Adams parameter and insertion acceptance in a hard-sphere model of liquid N₂ at 77 K

PROBLEM

Liquid nitrogen at T = 77 K is to be simulated by grand canonical Monte Carlo, at fixed chemical potential μ, volume V and temperature T, in a periodic cubic box of edge L = 3 nm. Each molecule, of mass m = 28 amu, is modelled as a classical hard sphere: the potential energy U is infinite if any two centres are closer than σ, and zero otherwise. The assumed diameter is σ = 0.36 nm and the assumed target density is ρ = ⟨N⟩/V = 17 nm⁻³, where ⟨N⟩ is the mean number of molecules. All results below belong to this model.

Write β = 1/kT, v = πσ³/6 for the volume of a sphere and η = ρv for the packing fraction. Take the spheres to form a homogeneous fluid at every density considered. Take the excess chemical potential in the box to be that of a bulk fluid whose pressure p follows the Carnahan–Starling equation of state,

Z = βp/ρ = (1 + η + η² − η³)/(1 − η)³.   (1)

An exchange move is, with probability ½ each, an insertion at a uniformly random point or the deletion of a randomly chosen molecule. A deletion from an empty box counts as rejected. The simulation makes an assumed r = 1.0 × 10⁵ insertion attempts per second.

(a) Relate the Adams parameter B = ln(zV), where z is the activity, to the excess chemical potential μₑₓ and to ⟨N⟩.
(b) Derive the mean acceptance of insertions and deletions at equilibrium.
(c) Find B, μ and the acceptance at the target density.
(d) How many insertion attempts give, on average, ⟨N⟩ accepted insertions? How many independent test insertions give μₑₓ with a standard error of δ = 0.02 kJ/mol?
(e) How does the acceptance change with the packing fraction?

SOLUTION

(a) The Adams parameter

We take rotation and vibration to be independent of the positions, and measure μ from their free energy per molecule. With the thermal wavelength Λ = h/√(2πmkT), the activity is z = exp(βμ)/Λ³, an inverse volume. The Adams parameter is then the pure number

B = ln(zV) = βμ + ln(V/Λ³).   (2)

Scale all positions by L, so that each molecule moves in a unit cube, and let Q(N) be the integral of exp(−βU) over the scaled positions of N molecules, with Q(0) = 1. The grand partition function Ξ and the probability W(N) of finding N molecules are

Ξ = Σ exp(BN) Q(N)/N!,   W(N) = exp(BN) Q(N)/(N! Ξ),   (3)

where the sum runs over N ≥ 0. Thus μ and m enter the sampling through the single parameter B.

For an ideal gas Q(N) = 1, so ln Ξ = exp(B) and ⟨N⟩ = ∂ln Ξ/∂B = zV. Its chemical potential is therefore kT ln(ρΛ³). We define the excess relative to the ideal gas of the same mean density,

μₑₓ = μ − kT ln(ρΛ³).   (4)

Substituting this in (2) cancels Λ and leaves

B = βμₑₓ + ln⟨N⟩.   (5)

(b) Acceptance of exchange moves

Consider a configuration of N molecules with energy U, and the configuration with one molecule added and energy U + ΔU. For unlabelled molecules the N! labellings cancel the factorial in (3), so the first has probability density exp(BN − βU)/Ξ. The insertion is proposed with density ½ in the unit cube, and the reverse deletion with probability 1/[2(N + 1)]. Detailed balance for the acceptance probabilities a₊ (insertion) and a₋ (deletion) requires

exp(BN − βU) a₊ = exp[B(N + 1) − β(U + ΔU)] a₋/(N + 1).

The Metropolis choice that satisfies it is

a₊ = min[1, exp(B − βΔU)/(N + 1)],
a₋ = min[1, (N + 1) exp(−B + βΔU)].   (6)

For hard spheres an insertion with an overlap is rejected, and one without an overlap has ΔU = 0. Let f(N) be the probability that a sphere placed at random among N equilibrated spheres overlaps none of them. Integrating over the position of the added sphere first gives Q(N + 1) = Q(N) f(N), so by (3)

(N + 1) W(N + 1) = exp(B) W(N) f(N).

Summing over N gives ⟨N⟩ = exp(B)⟨f⟩, and with (5)

⟨f⟩ = ⟨N⟩ exp(−B) = exp(−βμₑₓ).   (7)

To turn this into an acceptance we must resolve the minima in (6). Spheres that do not overlap cannot have a total volume above V, so no allowed state holds more than V/v of them. Suppose that exp(B) ≥ V/v. By (5) and ⟨N⟩ = ηV/v, this condition is

βμₑₓ + ln η ≥ 0.   (8)

Every insertion without overlap then has a₊ = 1, and a deletion from a state of N molecules has a₋ = N exp(−B). The mean acceptances are A₊ = ⟨f⟩ and A₋ = ⟨N⟩ exp(−B). By (7) they have the common value

A = exp(−βμₑₓ).   (9)

(c) Numbers for the model liquid

The excess Helmholtz energy per molecule, in units of kT, follows by integrating the pressure along the isotherm from zero density. From (1), (Z − 1)/η = (4 − 2η)/(1 − η)³, so

φ(η) = ∫ (4 − 2x)/(1 − x)³ dx = (4η − 3η²)/(1 − η)²,

with x running from 0 to η. Differentiating Nφ with respect to N at fixed V gives βμₑₓ = φ + η dφ/dη = φ + Z − 1, that is,

βμₑₓ = (8η − 9η² + 3η³)/(1 − η)³.   (10)

With energies quoted per mole, the data give

V = L³ = 27 nm³
⟨N⟩ = ρV = 459
v = πσ³/6 = 0.0244 nm³
η = 17 nm⁻³ × 0.0244 nm³ = 0.415
kT = 0.640 kJ/mol
βμₑₓ = 9.93, so μₑₓ = 6.36 kJ/mol.

The Adams parameter to set in the simulation is, by (5),

B = 9.93 + 6.13 = 16.06.

The thermal wavelength is Λ = 0.0376 nm, so ln(ρΛ³) = -7.01, and (4) gives μ = 1.87 kJ/mol.

Since exp(B) = 9.43 × 10⁶ exceeds V/v = 1105, condition (8) holds, and

A = exp(−9.93) = 4.87 × 10⁻⁵.

On average one insertion in 2.05 × 10⁴ is accepted, and so is one deletion in the same number.

(d) Cost of the sampling

At equilibrium, M insertion attempts give on average MA accepted insertions. Setting MA = ⟨N⟩ and using (5) and (9),

M = ⟨N⟩/A = exp(B) = 9.43 × 10⁶.   (11)

These attempts take a time t = exp(B)/r = 94.3 s.

A test insertion records whether there is an overlap and leaves the configuration unchanged. Let each of n tests use an independent equilibrium configuration. The number of successes is then binomial with success probability A, and the observed success fraction has variance A(1 − A)/n. To first order in the relative error of that fraction, μₑₓ = −kT ln A has the standard error

δ = kT √[(1 − A)/(nA)].

Solving for n with δ/kT = 0.0312 gives

n = (kT/δ)² (1 − A)/A = 2.10 × 10⁷,   (12)

of which 1020 are expected to succeed.

(e) Collapse at high density

Differentiating (10) gives

d(βμₑₓ)/dη = (8 − 2η)/(1 − η)⁴,   (13)

which is positive for 0 < η < 1. The left side of (8) therefore rises with η. It passes through zero at η = 0.162, so (9) holds for the model fluid at every higher packing fraction.

At the target density, (9) and (13) give d ln A/d ln η = −25.5. Because η is proportional to σ³, the logarithmic slope with respect to the diameter at fixed ρ is three times this, −76.4. Changing the assumed diameter from 0.36 nm to 0.37 nm raises η to 0.451 and divides the acceptance by 11.8.

For the original diameter and box, with ⟨N⟩ = ηV/v, equations (5) and (9) to (11) give:

η | βμₑₓ | B | A | t in s
0.20 | 2.47 | 7.87 | 0.0847 | 0.0261
0.30 | 4.87 | 10.68 | 0.00766 | 0.433
0.40 | 9.04 | 15.13 | 1.19 × 10⁻⁴ | 37.2
0.45 | 12.33 | 18.54 | 4.43 × 10⁻⁶ | 1120
0.49 | 15.92 | 22.22 | 1.22 × 10⁻⁷ | 4.45 × 10⁴

From the first row to the last the density grows by a factor of 2.45, while the acceptance falls by a factor of 6.96 × 10⁵. By (9) and (10), A is fixed by η, so enlarging the box at the same density leaves it unchanged. Doubling V adds ln 2 to B and, by (11), doubles the number of attempts needed for ⟨N⟩ accepted insertions.

The acceptance falls faster than exponentially with the packing fraction: on a logarithmic axis, the curve of A from (9) and (10) bends ever more steeply downward between η = 0.20 and 0.49. The vertical lines mark σ = 0.36 nm and σ = 0.37 nm, both at ρ = 17 nm⁻³. This small change of diameter takes A from 4.87 × 10⁻⁵ to 4.14 × 10⁻⁶.

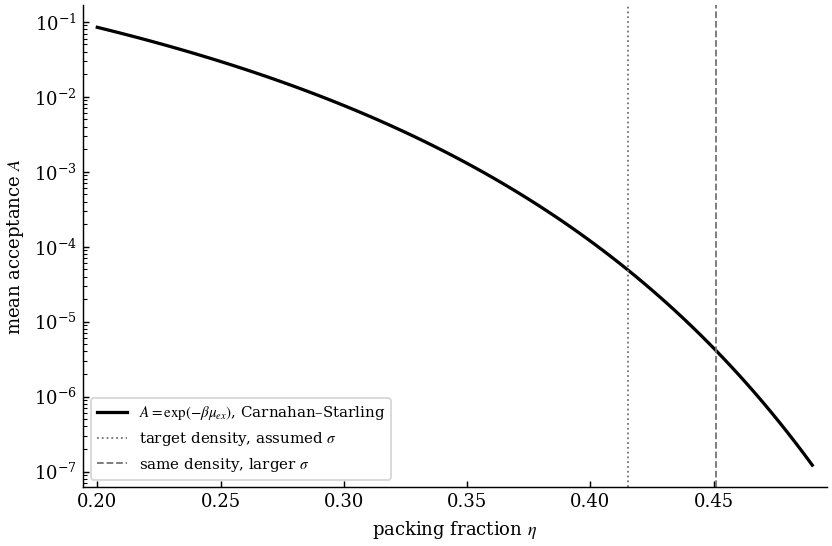

